# Which damping formula can I use for quantum oscillations, and up to what temperature?

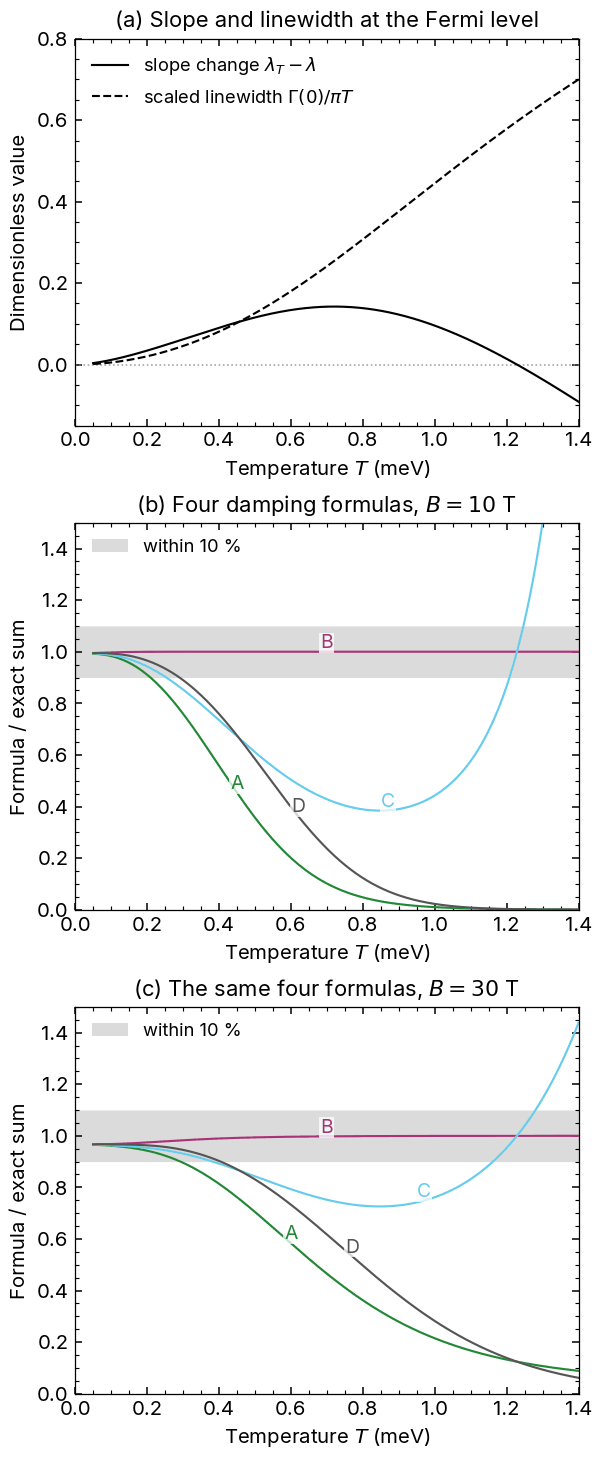

**Question.** I have a computed electron–phonon spectrum for a metal and want to predict its de Haas–van Alphen amplitude to within 10 %. Which mass goes into the thermal factor, and should I add the phonon linewidth as extra damping? The curves only say A to D.

**Reply.** All four are versions of one formula:

$$\frac{e^{-2\pi\Gamma(0)/\omega_c}}{2\sinh\left[2\pi^2T(1+s)/\omega_c\right]}$$

Here $\omega_c$ is the cyclotron energy with the band mass (2.315 meV at 10 T), $T$ is in energy units (1 meV is 11.6 K), and $\Gamma(0)$ is the phonon linewidth at the Fermi level. There are two choices to make:

- The slope $s$ is either $\lambda$, the usual coupling constant, or $\lambda_T$, the slope of the self-energy at the actual temperature.
- The exponential in front is either kept or dropped.

**Which letter is which?** Find where the solid line in (a) returns to zero. There $\lambda_T=\lambda$, so the choice of slope can't matter and the curves must meet in pairs. Go straight down to (c): B meets C, and A meets D far below. The linewidth is not zero there and can only reduce the amplitude, so the lower pair contains it. To the left of that temperature $\lambda_T$ is the larger slope, which damps more, so the lower curve of each pair uses $\lambda_T$. That settles all four:

| | linewidth dropped | linewidth kept |
|---|---|---|
| $s=\lambda$ | B | D |
| $s=\lambda_T$ | C | A |

**The decision: use B.** It stays in the grey band from 0.05 to 1.4 meV (0.6 to 16 K) at both fields. Its largest error is about 3 %, at the cold end of (c).

The reason is that the amplitude is a sum over imaginary frequencies, dominated over most of this range by the first, $i\pi T$. In a wide, flat band the phonons contribute exactly $\pi T\lambda$ there at any temperature. That already contains their whole effect, so adding the linewidth counts part of it twice. The small error at the cold end comes from the later terms, which are damped less than B assumes.

**If your code already includes the linewidth (D),** it is still good enough when cold. In (b), D leaves the band at about 0.29 meV. You can carry that limit to other fields: the dashed line in (a) starts out as $T^2$, so $\Gamma(0)$ grows as $T^3$ and the unwanted exponent as $T^3/B$. Tripling the field should therefore stretch the range by only $3^{1/3}\approx1.44$, to about 0.42 meV. Check this against D in (c); it leaves slightly sooner, because B itself is already about a percent low there.

**Don't use C because it re-enters the band near 1.2 meV.** That is just the solid line passing through zero. Look at 0.8 meV instead, where the slope change is about 0.14. Against $1+\lambda=2.5$ that is a mass error of under 6 %, but at 10 T it costs

$$\exp\left(-\frac{2\pi^2\times0.8}{2.315}\times0.14\right)\approx0.38,$$

which is where you find C in (b). An amplitude this strongly damped is very sensitive to the mass you feed it.

**Before you carry the range over to your metal:**

- These curves are for a model: a Debye-type spectrum ending at 5 meV, $\lambda=1.5$, a band mass of half the electron mass, and no superconductivity.
- The "exact sum" assumes an infinitely wide band. With a half-width of 500 meV, the sum at 10 T and 0.5 meV rises by about 8 %, which uses up most of your tolerance. For a narrow band, or one with sharp structure near the Fermi level, redo the sum.
- It also ignores the oscillation of the self-energy itself, so don't read the few-percent deviation at the cold end as a precise correction.
- Impurity damping is a separate factor. Keep it; only the phonon linewidth should go.